Gauss's principle of least constraint: what changes when the constraint force needs time to respond

Among all accelerations that a constraint allows, Gauss's principle selects the one closest to the unconstrained acceleration in a mass-weighted distance. The resulting force cancels, at each instant, whatever would drive the system off the constraint. This assumes a force that responds without delay. If the force responds with a time constant τ, the first correction is linear in τ. For a thermostat that holds the kinetic energy fixed, the temperature then fluctuates and the friction coefficient lags behind its Gauss value by τ.

1. The mass-weighted projection

Take N classical atoms with n = 3N Cartesian coordinates. The column vectors r, v, a and F hold the positions, velocities, accelerations and applied forces. The diagonal matrix M holds the positive masses mᵢ, one entry for each coordinate, and the momenta are p = Mv. A superscript ᵀ marks a transpose, and a prime marks a time derivative along the trajectory.

Write the constraints as φ(r, v, t) = 0, where φ has one component for each constraint. We call φ the residual. A holonomic constraint g(r, t) = 0, such as a fixed bond length, takes this form with φ = dg/dt and a starting point at which g = 0. Along any trajectory the chain rule gives

φ′ = G a + c,  with G = ∂φ/∂v and c = (∂φ/∂r) v + ∂φ/∂t.  (1)

The rows of G are taken to be linearly independent. Gauss's principle holds r and v fixed and minimises

C(a) = ½ Σ mᵢ (aᵢ − Fᵢ/mᵢ)²  (2)

subject to G a + c = 0. Introduce a vector λ of Lagrange multipliers and set the gradient of C + λᵀ(G a + c) with respect to a equal to zero. This gives

M a = F − Gᵀλ.  (3)

Inserting (3) into (1) shows how the residual changes for any value of the multipliers:

φ′ = b − Zλ,  with b = G M⁻¹F + c and Z = G M⁻¹Gᵀ.  (4)

Here b is the rate at which the residual would grow with no constraint force. The matrix Z is positive definite, because the masses are positive and the rows of G are independent, so it has an inverse. Setting φ′ = 0 gives λ = Z⁻¹b and the Gauss acceleration

a_G = M⁻¹F − M⁻¹GᵀZ⁻¹(G M⁻¹F + c).  (5)

Any other allowed acceleration is a_G + d with G d = 0. The cross term in (2) is then −λᵀG d = 0, so C(a_G + d) = C(a_G) + ½ dᵀM d. Equation (5) is therefore the unique minimum.

Define the matrix Π = 1 − M⁻¹GᵀZ⁻¹G, where 1 is the unit matrix. Then a_G = Π M⁻¹F − M⁻¹GᵀZ⁻¹c. Multiplying out shows that Π² = Π, that GΠ = 0 and that MΠ is symmetric. Thus Π projects onto the directions with G d = 0, and it does so orthogonally in the scalar product xᵀM y. The term in c shifts the projected acceleration onto the plane G a + c = 0.

For holonomic constraints G = ∂g/∂r. The d'Alembert-Lagrange principle requires (M a − F)ᵀδr = 0 for every displacement with G δr = 0. Hence M a − F is a combination of the columns of Gᵀ. That is equation (3), and the same constraint fixes the same λ, so the two principles give the same motion.

For fixed kinetic energy take φ = K − K₀, with K = Σ pᵢ²/(2mᵢ) and a constant target K₀ > 0. Then G = pᵀ, c = 0 and Z = pᵀM⁻¹p = 2·K. The quantity b becomes the power delivered by the applied forces, P = Σ Fᵢpᵢ/mᵢ. The single multiplier is a friction coefficient, written α_G:

p′ = F − α_G p,  α_G = P/(2·K) = (Σ Fᵢpᵢ/mᵢ)/(Σ pᵢ²/mᵢ).  (6)

This is the isokinetic thermostat. The coefficient α_G has the sign of P, so the friction removes energy when the forces speed the atoms up and supplies energy when they slow them down.

2. Where the assumption enters

Two separate steps led to (5). Minimising C fixed the direction of the constraint force, along the columns of Gᵀ. Setting the left side of (4) to zero fixed its size. The assumption of an instantaneous response enters in the second step: Zλ has to equal b at the very instant at which b is evaluated.

The first step survives without it. Suppose that the residual is to change at some prescribed rate e, so that the condition reads G a + c = e. Minimising C again gives (3), now with λ = Z⁻¹(b − e). Since Π M⁻¹Gᵀ = 0, equation (3) implies Π a = Π M⁻¹F for every λ. A slower response can therefore alter the multipliers while leaving the projected part of the acceleration as it was.

For the thermostat, with a general friction coefficient α, equation (4) is the power balance

K′ = P − 2αK.  (7)

The assumption says that the power removed, 2αK, matches the power delivered, P, at every moment. Any mismatch is stored as kinetic energy.

3. Dropping the assumption

Let the multipliers be set by the residual that has already built up. As a model of a finite response we take a linear feedback with a single time constant τ > 0:

λ = Z⁻¹φ/τ.  (8)

The factor Z⁻¹ gives every component of the residual the same time constant. Inserting (8) into (4) gives

τφ′ + φ = τ b.  (9)

Equation (9) involves no expansion in τ. Since Zλ = φ/τ, it says that Zλ follows b through a first-order lag. For a start on the constraint, φ(0) = 0, the solution is

φ(t) = ∫₀ᵗ exp[−(t − s)/τ] b(s) ds,  (10)

where b(s) is evaluated on the actual trajectory. Integrating by parts twice gives

φ(t) = τ b(t) − τ² b′(t) − τ exp(−t/τ) [b(0) − τ b′(0)] + τ² ∫₀ᵗ exp[−(t − s)/τ] b″(s) ds.  (11)

The third term is a start-up transient that decays within a few τ. The integral weights b″ over the preceding few τ, and its weight integrates to less than τ. The last term is therefore of order τ³ when b″ stays bounded there as τ is reduced. With that premise, and for t ≫ τ,

φ = τ b − τ² b′ + O(τ³),  λ = Z⁻¹(b − τ b′) + O(τ²).  (12)

Putting this multiplier into (3) gives the first correction to Gauss's result:

a = a_G + τ M⁻¹GᵀZ⁻¹b′ + O(τ²).  (13)

Both terms are evaluated at the current positions and velocities. The derivative b′ depends on the acceleration, but using a_G in it changes (13) at order τ², so the correction can be computed from the Gauss motion. As τ → 0 the residual vanishes and (5) is recovered.

The expansion parameter can be read from a single constraint driven by b = B cos Ωt. After the transient, (9) is solved by

Zλ = B (cos Ωt + Ωτ sin Ωt)/(1 + Ω²τ²).  (14)

The difference Zλ − b then has the amplitude BΩτ/√(1 + Ω²τ²), while (12) gives BΩτ. For this drive of constant amplitude, the first-order result thus overstates the error by the factor √(1 + Ω²τ²), and the expansion requires Ωτ ≪ 1 for the frequencies present in b.

For the thermostat, the feedback (8) is α = (K − K₀)/(2τK). Equation (12) gives the leading changes in the kinetic energy and in the friction:

δK = K − K₀ = τP,  δα = α − α_G = −τP′/(2·K).  (15)

Because K′ is itself of order τ, the second relation is equivalent to α(t) = α_G(t − τ) + O(τ²). To first order the thermostat applies the Gauss friction that was due a time τ earlier.

4. The temperature error for a general potential

From here on all atoms have the same mass m, and the forces derive from a smooth potential energy U(r). The system is either periodic or confined by U, so that integrations by parts over the positions leave no boundary terms. The total momentum is not separately constrained.

The size of (15) depends on the states that the system visits. Under the Gauss motion (6), consider the density

ρ(r, v) ∝ δ(K − K₀) exp[−U/(k_B T)],  (16)

where k_B is Boltzmann's constant and δ(K − K₀) is the Dirac delta function. By the continuity equation, a density is stationary if its rate of change along a trajectory equals −ρ times the divergence of the flow in the space of r and v.

The positions contribute nothing to that divergence, since r′ = v does not depend on r. The velocities obey v′ = F/m − α_G v and contribute −nα_G − v·∂α_G/∂v. Scaling all velocities by a common factor divides α_G by that factor, so v·∂α_G/∂v = −α_G. The divergence is therefore −(n − 1)α_G.

Along a trajectory K is constant and U′ = −P = −2α_G K₀, so ρ′ = 2α_G K₀ ρ/(k_B T). The density (16) is thus stationary when

K₀ = ½ (n − 1) k_B T.  (17)

The positions then have the canonical distribution at temperature T. In line with (17), define the kinetic temperature as 2·K/[(n − 1)k_B], and let δT be its deviation from T.

We draw the initial states from (16) and write averages over it as ⟨…⟩. Over a fixed time interval, the lagging trajectory differs from the Gauss trajectory at order τ. The corrections (15) already carry a factor τ, so their leading size follows from averages over (16).

In (16) the velocity is independent of the positions and points in every direction with equal probability. This gives ⟨P⟩ = 0 and ⟨vᵢ²⟩ = 2·K₀/(nm), and different velocity components are uncorrelated. For the forces, one integration by parts gives

⟨Fᵢ²⟩ = k_B T ⟨∂²U/∂rᵢ²⟩.

Define the mean curvature κ of the potential and the associated angular frequency ω by

κ = (1/n) Σ ⟨∂²U/∂rᵢ²⟩,  ω = √(κ/m).  (18)

With P = Σ Fᵢvᵢ, the mean square power is

⟨P²⟩ = [2·K₀/(nm)] n κ k_B T = (n − 1) ω² (k_B T)².  (19)

Write rms for the square root of a mean square. Dividing rms P by 2·K₀ gives the size of the Gauss friction, and δK = τP gives the temperature error:

rms α_G = ω/√(n − 1),  rms δT = 2ωτT/√(n − 1).  (20)

At this order the potential enters through the single number κ, whether or not it is harmonic. The response time enters through the dimensionless product ε = ωτ. The temperature error has zero mean at first order, and its rms value falls as the inverse square root of the system size.

For a scale of comparison, let the n velocities follow an unconstrained Maxwell distribution. Each contributes (k_B T)²/2 to the variance of K. The kinetic temperature defined above then has the standard deviation T√(2n)/(n − 1). For large n, the error (20) is the fraction √2 ε of this spread.

5. The friction error in a cage model

The friction error in (15) contains P′, whose mean square is not fixed by κ. To evaluate it we add a model potential. Each atom sits in its own isotropic harmonic cage with a fixed centre, and r now denotes the displacements from those centres:

U = ½ κ |r|²,  F = −κ r,  P = −κ r·v.

Differentiating P and using v′ = F/m − αv gives P′ = −κ|v|² + κ²|r|²/m − αP. The energies and the power therefore obey a closed set of equations, for any friction α:

U′ = −P,  K′ = P − 2αK,  P′ = 2ω²(U − K) − αP.  (21)

On the Gauss motion α = P/(2·K₀). Split r into its component along v and the remainder, and split the potential energy accordingly into U∥ and U⊥. Then αP = 2ω²U∥, and the last equation of (21) becomes

P′ = 2ω²(U⊥ − K₀).

Under (16), U⊥ is a sum of n − 1 independent harmonic terms, each with mean k_B T/2 and variance (k_B T)²/2. By (17) its mean equals K₀, so ⟨P′⟩ = 0, and its variance gives

⟨P′²⟩ = 2(n − 1) ω⁴ (k_B T)².  (22)

Combining (15), (19) and (22) gives the relative error of the friction:

rms δα / rms α_G = τ √(⟨P′²⟩/⟨P²⟩) = √2 ωτ.  (23)

The number of atoms has cancelled. A larger system reduces the temperature error (20), but it leaves the relative error of the friction unchanged.

6. How the correction accumulates

Equations (21) also show what the lag does over many oscillations. Write u = U − K₀ and y = K − K₀. For large n, both are of order 1/√n relative to K₀, so we linearise about u = y = P = 0. The product αP is of second order and drops out. With the feedback (8), 2αK = y/τ, and

u′ = −P,  y′ = P − y/τ,  P′ = 2ω²(u − y).  (24)

With an instantaneous response y = 0, and u″ + 2ω²u = 0. The potential energy oscillates without damping at the angular frequency Ω = √2 ω. With the first correction, y = τP = −τu′, and the equation becomes

u″ + 2ω²τ u′ + 2ω²u = 0.  (25)

This is a damped oscillator. To first order in τ its frequency is unchanged, and its amplitude decays at the rate

γ = ω²τ.  (26)

The rate can also be obtained from (24) without expanding in τ. Solutions proportional to exp(σt) require

τσ³ + σ² + 4ω²τσ + 2ω² = 0.  (27)

For small ε this cubic has one real root σ₃ close to −1/τ and a complex pair. The three roots add up to −1/τ, so the pair decays at the rate (1/τ + σ₃)/2. Expanding the real root gives σ₃ = −1/τ + 2ω²τ + …, which reproduces (26).

To leading order in ε, the solution of (25) is

u(t) = exp(−γt) [u(0) cos Ωt − (P(0)/Ω) sin Ωt].

Under (16), u(0) and P(0) are uncorrelated. The variance of u(0) is n(k_B T)²/2, and by (19) that of P(0)/Ω is (n − 1)(k_B T)²/2. For large n the two are equal, and the variance of the potential energy over the set of trajectories is

Var U(t) = ½ n (k_B T)² exp(−2γt).  (28)

In the canonical distribution, Var U/(k_B T²) is the configurational heat capacity, which is nk_B/2 for the cage model. The Gauss motion preserves that value because (16) is stationary. With the lag, the same estimate taken at time t is too low by the factor exp(−2γt). Equation (28) also fixes the time window in which the averages (20) hold for the cage model: τ ≪ t ≪ 1/(2γ).

7. The size of the correction at 400 K

Take 500 atoms, so that n = 1500, at T = 400 K, with an assumed response time τ = 2 fs. The first system is a model of liquid sodium, with the atomic mass 22.99 amu and an assumed mean curvature κ = 10 N/m. The second is a model of a copper wiring metal, with the atomic mass 63.55 amu and an assumed mean curvature κ = 100 N/m. All results below belong to these models. The last three rows of the table rest in addition on the harmonic cage.

Quantity | Sodium model | Copper model
ω from (18), in ps⁻¹ | 16.2 | 30.8
ε = ωτ | 0.0324 | 0.0616
rms α_G from (20), in ps⁻¹ | 0.418 | 0.795
rms δT from (20), in K | 0.669 | 1.27
Relative friction error from (23), in % | 4.58 | 8.71
Damping rate γ from (26), in ps⁻¹ | 0.524 | 1.90
Decay time 1/(2γ) of Var U, in ps | 0.954 | 0.264

In the sodium model the rms temperature error is 0.167 % of the target. The unconstrained Maxwell spread at the same size is 14.6 K. The relative friction error, 4.58 %, is more than ten times the relative temperature error; by (20) and (23) their ratio is √[(n − 1)/2] = 27.4. A small temperature error therefore does not imply an equally small error in the constraint force. The copper model has the higher ω, so at the same τ both of its errors are larger and its variance decays sooner.

In both models the damping rate from the roots of (27) agrees with the first-order result (26) to better than one part in a thousand.

The accumulated effect is larger than either instantaneous error. After a run of t = 2 ps, equation (28) leaves the sodium cage model with 12 % of its canonical variance of U, and the heat capacity estimated from that variance falls by the same factor.

These results turn into limits on the response time. For a relative tolerance η, equation (23) limits the friction error and equation (28) limits the loss of variance over a run of length t:

τ ≤ η/(√2 ω) for the friction,  τ ≤ −ln(1 − η)/(2ω²t) for the variance.  (29)

With η = 1 % and t = 2 ps, the sodium model needs τ ≤ 0.44 fs for the friction and τ ≤ 0.0096 fs for the variance. The copper model needs τ ≤ 0.23 fs and τ ≤ 0.0027 fs. In both models the variance sets the tighter limit, and that limit shrinks in inverse proportion to the length of the run. The Gauss friction (6) corresponds to τ = 0 and meets both limits for any run length.

As τ grows, the loss of variance reaches the tolerance η = 1 % first and the friction error reaches it much later, while the temperature error stays below it over the whole range shown. The curves give, for the sodium cage model with 500 atoms, the fraction 1 − exp(−2γt) of Var U lost after t = 2 ps, the relative friction error (23) and the relative temperature error rms δT/T from (20). The upper two curves cross the tolerance line at the limits (29), τ = 0.0096 fs and τ = 0.44 fs.

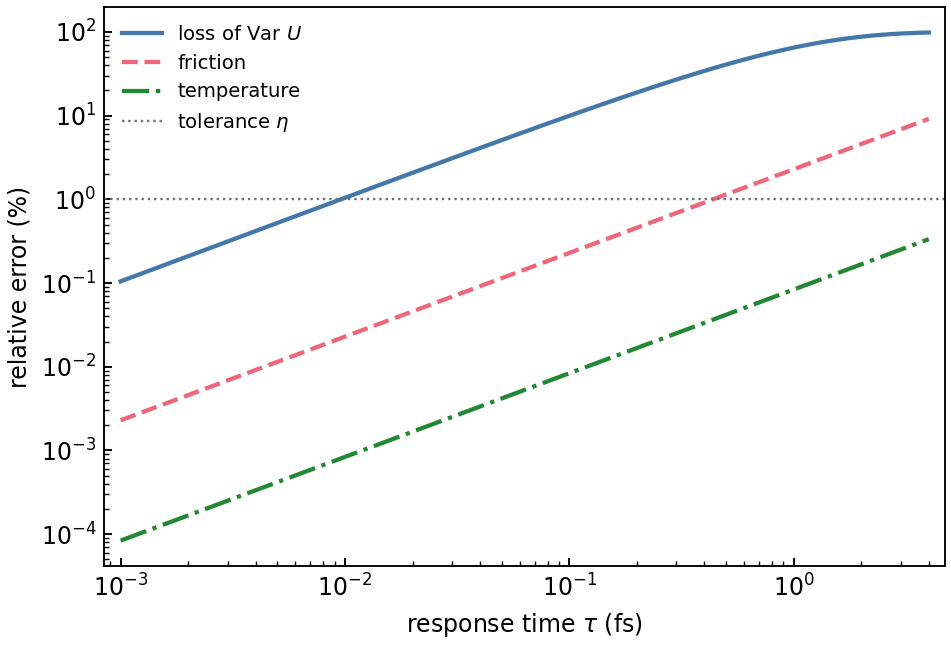

8. Range of validity

The correction (13) rests on classical motion in continuous time, independent constraints, the linear feedback (8), times t ≫ τ, and a rate b that varies slowly on the scale of τ. The temperature error (20) adds equal masses, a smooth potential and initial states drawn from (16), and it is the leading term as τ → 0 at a fixed time. The friction error (23) adds the harmonic cage. The damping rate (26), the variance (28) and the second limit in (29) add large n, and they hold to leading order in ωτ.